# The Aharonov–Casher theorem in a three-site model

## Operators and conventions

A particle of charge $-e$, with $e>0$, moves on the infinite plane in a perpendicular magnetic field $B(x,y)$. The field is smooth and localised: $|B|$ is bounded by a constant times $r^{-2-\delta}$ for some $\delta>0$. Its flux $\Phi$ is then finite, and we write $\nu=\Phi/(h/e)$. We choose the gauge

$$\mathbf A=\frac{\hbar}{e}\,(-\partial_y\phi,\ \partial_x\phi),\qquad \nabla^2\phi=\frac{eB}{\hbar}.\tag{1}$$

The kinetic momentum $\boldsymbol\Pi=-i\hbar\nabla+e\mathbf A$ obeys $[\Pi_x,\Pi_y]=-i\hbar eB$. With $\Pi_\pm=\Pi_x\pm i\Pi_y$, the massless Dirac operator of velocity $v$ and the Pauli operator of mass $m$ and $g=2$ are

$$H=v\,\boldsymbol\sigma\cdot\boldsymbol\Pi=v\begin{pmatrix}0&\Pi_-\\ \Pi_+&0\end{pmatrix},\qquad H_P=\frac{\Pi^2+e\hbar B\sigma_z}{2m}=\frac{H^2}{2mv^2}.\tag{2}$$

A zero mode is a square-integrable solution of $H\psi=0$. Since $\langle\psi|H_P|\psi\rangle=\|H\psi\|^2/2mv^2$, the two operators have the same zero modes. Since $H$ anticommutes with $\sigma_z$, the zero modes can be sought separately in the upper and lower components.

We use the complex coordinate $z=x-iy$, whose sign suits the negative charge, so that $\partial_{\bar z}=\tfrac12(\partial_x-i\partial_y)$ and $\partial_z=\tfrac12(\partial_x+i\partial_y)$. Inserting (1) into $\Pi_\pm$ gives

$$\Pi_-=-2i\hbar\,e^{-\phi}\,\partial_{\bar z}\,e^{\phi},\qquad \Pi_+=-2i\hbar\,e^{\phi}\,\partial_z\,e^{-\phi}.\tag{3}$$

## The general count

By (3), the equations $\Pi_-\psi_\downarrow=0$ and $\Pi_+\psi_\uparrow=0$ are Cauchy–Riemann equations. Their solutions are

$$\psi_\downarrow=F(z)\,e^{-\phi},\qquad \psi_\uparrow=G(\bar z)\,e^{\phi},$$

with $F$ and $G$ entire. Up to an additive constant we take

$$\phi(\mathbf r)=\frac{e}{2\pi\hbar}\int B(\mathbf r')\ln\frac{|\mathbf r-\mathbf r'|}{\ell}\,d^2r',$$

where $\ell$ is any length. For a localised field, $\phi-\nu\ln(r/\ell)$ tends to a constant at large $r$. Hence $e^{-\phi}$ lies between two positive multiples of $(1+r/\ell)^{-\nu}$, and square integrability can be decided with this rotationally symmetric weight.

Different powers of $z$ are orthogonal under such a weight, so every power $z^j$ in the Taylor series of $F$ must have a finite norm by itself. This requires convergence of $\int^\infty r^{2j+1-2\nu}\,dr$, that is, $j+1<\nu$. For $G$ the condition is $j+1<-\nu$. At most one of the two components can therefore contain zero modes.

**Aharonov–Casher theorem.** The number of zero modes of $H$, and of $H_P$, is the number of positive integers strictly below $|\nu|$:

$$n=\max\bigl(0,\ \lceil|\nu|\rceil-1\bigr).\tag{4}$$

For $\nu>0$ they are spanned by $z^je^{-\phi}$, $j=0,\dots,n-1$, and all have $\sigma_z=-1$. For $\nu<0$ they are spanned by $\bar z^je^{\phi}$ and all have $\sigma_z=+1$. For nonzero flux, $n$ is the largest integer strictly below $|\nu|$.

## A vortex field solved in closed form

We model graphene above a niobium film by the following premises. The carriers of one valley obey $H$, with $\boldsymbol\sigma$ acting on the two sublattices. The real spin is a passive label, with no Zeeman term. Each vortex of the film carries the flux $h/2e$, which spreads radially into the upper half-space from a point at a distance $a$ below the sheet. We first place $N$ vortices on one axis. The perpendicular field in the sheet is then

$$B(r)=\frac{Nh}{2e}\,\frac{a}{2\pi\rho^3},\qquad \rho=\sqrt{r^2+a^2}.\tag{5}$$

This field is localised, with $\delta=1$. The fraction of its flux inside the radius $r$ is $1-a/\rho$, and the total gives $\nu=N/2$.

One integration of (1) yields $r\phi'=(N/2)(1-a/\rho)$. A second, with $\phi(0)=0$, yields

$$e^{-\phi}=s^{N/2},\qquad s=\frac{2a}{a+\rho}.\tag{6}$$

The variable $s$ falls from 1 on the axis to 0 at infinity. In terms of it, with the angle integrated out,

$$r^2=\frac{4a^2(1-s)}{s^2},\qquad d^2r\ \to\ 4\pi a^2\,\frac{2-s}{s^3}\,ds.$$

The candidate zero modes $(z/2a)^js^{N/2}$ thus have squared norms $4\pi a^2I_j$, where

$$I_j=\int_0^1(1-s)^j(2-s)\,s^{N-2j-3}\,ds=\frac{N\,j!\,(N-2j-3)!}{(N-j-1)!}.\tag{7}$$

The closed form follows on writing $2-s=1+(1-s)$ and adding two beta integrals. It holds for $N>2j+2$; otherwise the integral diverges at $s=0$.

Two vortices lie at the threshold. The squared norm of their $j=0$ solution, taken out to the radius where $s=s_R$, is $4\pi a^2[\,2\ln(1/s_R)-1+s_R]$, which grows logarithmically with that radius. One full quantum $h/e$ therefore binds no zero mode, and three vortices are the fewest that do.

## Three basis functions

A finite matrix that anticommutes with $\sigma_z$ and couples the two components needs at least one basis function in each. With one in each, its eigenvalues are a nonzero pair of opposite sign. The smallest such matrix with both a coupling and a zero eigenvalue has dimension three, and we now construct it from $H$.

For the lower component take

$$f_0=s^{N/2},\qquad f_1=s^{N/2+1}.$$

Their overlaps are $\langle f_k|f_l\rangle=4\pi a^2J_{N+k+l}$, with

$$J_p=\int_0^1(2-s)\,s^{p-3}\,ds=\frac{p}{(p-1)(p-2)},\qquad p>2.\tag{8}$$

The function $f_1$ is normalisable for every $N>0$, whereas $f_0$ requires $N>2$.

Differentiating $z\bar z=4a^2(1-s)/s^2$ gives $\partial_{\bar z}s=-zs^3/[4a^2(2-s)]$. Equation (3) then gives

$$\Pi_-f_0=0,\qquad \Pi_-f_1=\frac{i\hbar\,z\,s^{N/2+3}}{2a^2(2-s)}.\tag{9}$$

The squared norm of the second function is $4\pi\hbar^2K_N$, where

$$K_N=\int_0^1\frac{(1-s)\,s^{N+1}}{2-s}\,ds>0.$$

Polynomial division evaluates these integrals:

$$K_1=\tfrac{17}{6}-4\ln2,\qquad K_2=\tfrac{67}{12}-8\ln2,\qquad K_3=\tfrac{667}{60}-16\ln2.$$

We take the normalised $\Pi_-f_1$ as the single basis function of the upper component. Orthonormalising the two lower functions, beginning with $f_1$, gives for $N>2$ the basis

$$\chi_0=\frac{1}{\sqrt{4\pi\hbar^2K_N}}\begin{pmatrix}\Pi_-f_1\\0\end{pmatrix},\qquad \chi_1=\frac{1}{\sqrt{4\pi a^2J_{N+2}}}\begin{pmatrix}0\\f_1\end{pmatrix},\qquad \chi_2=\frac{1}{\sqrt{4\pi a^2D}}\begin{pmatrix}0\\cf_1-f_0\end{pmatrix},$$

where $c=J_{N+1}/J_{N+2}$ and $D=J_N-J_{N+1}^2/J_{N+2}$. By (9), $H$ sends both lower functions into multiples of $\chi_0$ with no remainder:

$$H\chi_1=t_1\chi_0,\quad H\chi_2=t_2\chi_0,\qquad t_1=\frac{\hbar v}{a}\sqrt{\frac{K_N}{J_{N+2}}},\quad t_2=\frac{\hbar v}{a}\,c\,\sqrt{\frac{K_N}{D}}.\tag{10}$$

In the order $(\chi_1,\chi_0,\chi_2)$, the projection of $H$ is the Hamiltonian of a three-site chain,

$$M=\begin{pmatrix}0&t_1&0\\t_1&0&t_2\\0&t_2&0\end{pmatrix}.\tag{11}$$

Its characteristic equation is $E(E^2-t_1^2-t_2^2)=0$. The eigenvalues are $0$ and $\pm E_1$, with $E_1=\sqrt{t_1^2+t_2^2}$. The zero eigenvector lives on the two end sites, both of which have $\sigma_z=-1$:

$$\psi_0=\frac{t_2\chi_1-t_1\chi_2}{E_1}=\frac{1}{\sqrt{4\pi a^2J_N}}\begin{pmatrix}0\\s^{N/2}\end{pmatrix}.\tag{12}$$

The pair $\pm E_1$ belongs to the projected matrix. The zero eigenvector is an exact solution of the continuum problem, because (10) holds without projection and gives $H\psi_0=0$. Its existence does not depend on the values of the couplings: a linear map from two lower functions to one upper function has a kernel.

For $N=1$ and $N=2$, the function $f_0$ lies outside the Hilbert space and the site $\chi_2$ is absent. The remaining two-site matrix has eigenvalues $\pm t_1\neq0$.

The passage between the two cases is seen by treating $N$ as continuous. As $N$ decreases to 2, $J_N$ and $D$ diverge while $c$ and $K_N$ stay finite. Hence $t_2\to0$, and the zero mode moves wholly onto the decoupled site $\chi_2$. Its density $s^N/(4\pi a^2J_N)$ tends to zero at every point. The mode thus disappears by spreading over the plane, with its energy fixed at zero.

The plot below shows the couplings (10) and the eigenvalue $E_1$ of the projected matrix against $N$, in units of $\hbar v/a$, with $t_2$ drawn as zero for $N\le2$, where the site $\chi_2$ is absent. The coupling $t_1$ passes smoothly through the threshold, whereas $t_2$ rises from zero as $\sqrt{N-2}$ and lifts $E_1$ above $t_1$. By $N=3$ it exceeds $t_1$, so that by (12) the larger part of the zero mode lies on $\chi_1$.

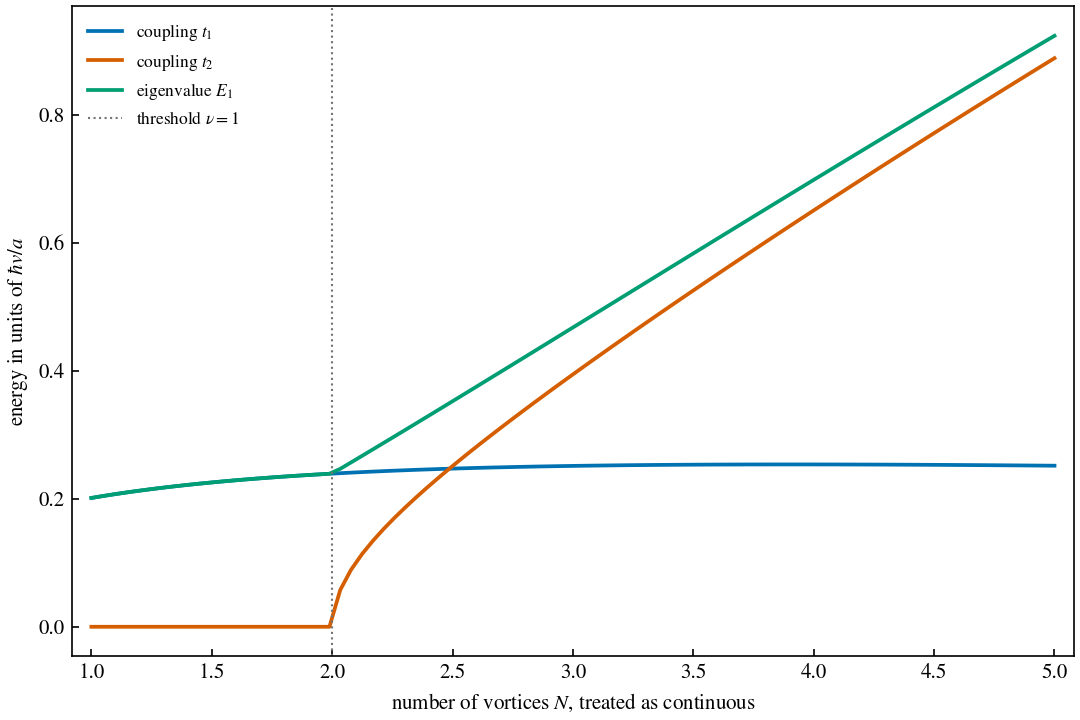

## Numbers for three vortices

For $N=3$ the overlaps are $J_3=3/2$, $J_4=2/3$ and $J_5=5/12$, so that $c=8/5$ and $D=13/30$. In units of $(\hbar v/a)^2$,

$$t_1^2=\tfrac{12}{5}K_3,\qquad t_2^2=\tfrac{384}{65}K_3,\qquad E_1^2=\tfrac{108}{13}K_3.$$

The zero mode has weight $32/45$ on $\chi_1$ and $13/45$ on $\chi_2$, independently of $a$ and $v$.

We assume the model parameters $a$ = 100 nm and $v$ = 1.0 × 10⁶ m/s; the dimensional results below are those of this model. The energy scale $\hbar v/a$ is 6.58 meV, and (5) and (10) give the following values.

| $N$ | $B(0)$ (T) | Sites | $t_1$ (meV) | $t_2$ (meV) | Eigenvalues of the matrix (meV) |
|---|---|---|---|---|---|
| 1 | 0.0329 | 2 | 1.32 | none | ±1.32 |
| 2 | 0.0658 | 2 | 1.57 | none | ±1.57 |
| 3 | 0.0987 | 3 | 1.65 | 2.60 | 0, ±3.08 |

The density of the three-vortex zero mode is $|\psi_0|^2=s^3/(6\pi a^2)$. Integrating it from a given radius to infinity gives the probability of finding the particle outside that radius,

$$P=\frac{4s-s^2}{3}.\tag{13}$$

This equals $1/2$ at $s=2-\sqrt{5/2}$, which corresponds to $r$ = 364 nm. Half of the flux passes inside the smaller radius $\sqrt3\,a$ = 173 nm. At large distance $P$ behaves as $8a/3r$, so the mode is normalisable but its mean radius diverges logarithmically.

Read as a Pauli state, the same function shows the role of $g=2$. It is real and radial, with $\psi_0'=-\phi'\psi_0$, and $\mathbf A$ is azimuthal with magnitude $\hbar\phi'/e$. Therefore

$$\langle\Pi^2\rangle=2\hbar^2\langle\phi'^2\rangle=\frac{3K_1\hbar^2}{a^2},\qquad \langle e\hbar B\rangle=\frac{\hbar^2}{a^2}\int_0^1\frac{s^3\,ds}{(2-s)^2}.$$

Both equal $\kappa\hbar^2/a^2$, with $\kappa=\tfrac{17}{2}-12\ln2$ = 0.182. For a general $g$ the Zeeman term in (2) is multiplied by $g/2$, and the mean energy of $\psi_0$ becomes $(1-g/2)\,\kappa\hbar^2/2ma^2$. The kinetic and Zeeman energies cancel at $g=2$ and at no other value.

## Comparison with the general statement

**The count.** Multiplication by $z$ commutes with $\Pi_-$, and different powers of $z$ give functions that are orthogonal in angle. The construction can therefore be repeated with $z^jf_0$ and $z^jf_1$. Every $j$ with a finite $I_j$ supplies one three-site chain and one zero mode. The condition $N>2j+2$ gives $\lfloor(N-1)/2\rfloor$ chains, which equals (4) at $\nu=N/2$ for every $N\ge1$.

| $N$ | $\nu$ | Finite norm integrals (7) | Three-site chains | $n$ from (4) |
|---|---|---|---|---|
| 1 | 1/2 | none | 0 | 0 |
| 2 | 1 | none | 0 | 0 |
| 3 | 3/2 | $I_0=3/2$ | 1 | 1 |
| 4 | 2 | $I_0=2/3$ | 1 | 1 |
| 5 | 5/2 | $I_0=5/12$, $I_1=5/6$ | 2 | 2 |
| 6 | 3 | $I_0=3/10$, $I_1=1/4$ | 2 | 2 |

The even values of $N$ display the strict inequality in the theorem: the candidate with $j=\nu-1$ has a logarithmically divergent norm and is not counted.

**Independence of the field profile.** Move the vortices to arbitrary positions $\mathbf R_k$ within a distance $d$ of the axis. Equation (1) is linear, so

$$e^{-\phi}=\prod_{k=1}^N s_k^{1/2},\qquad s_k=s(|\mathbf r-\mathbf R_k|).$$

From (6), $|\nabla\ln s|=r/[\rho(a+\rho)]\le1/2a$. Each $s_k$ therefore differs from $s$ by a factor between $e^{-d/2a}$ and $e^{d/2a}$, and

$$e^{-Nd/2a}\,s^N\le e^{-2\phi}\le e^{Nd/2a}\,s^N.$$

The function $F(z)e^{-\phi}$ is consequently normalisable for the separated vortices if and only if it is normalisable for the coincident ones. Three vortices in any arrangement bind one zero mode, proportional to $\sqrt{s_1s_2s_3}$. Their positions and the distance $a$ set its shape, while the total flux sets the count.

**One value of the spin.** The excess basis function of every chain lies in the lower component, as the theorem requires for positive flux. For the Pauli particle this means spin down; for the graphene model it means one sublattice. We take the second valley to be described by $\sigma_yH\sigma_y$. Since $\sigma_y$ exchanges the components, that valley has the same $n$ modes on the other sublattice. With two valleys and two passive spin states, the model sheet has $4n$ states at zero energy: none above one or two vortices, and four above three.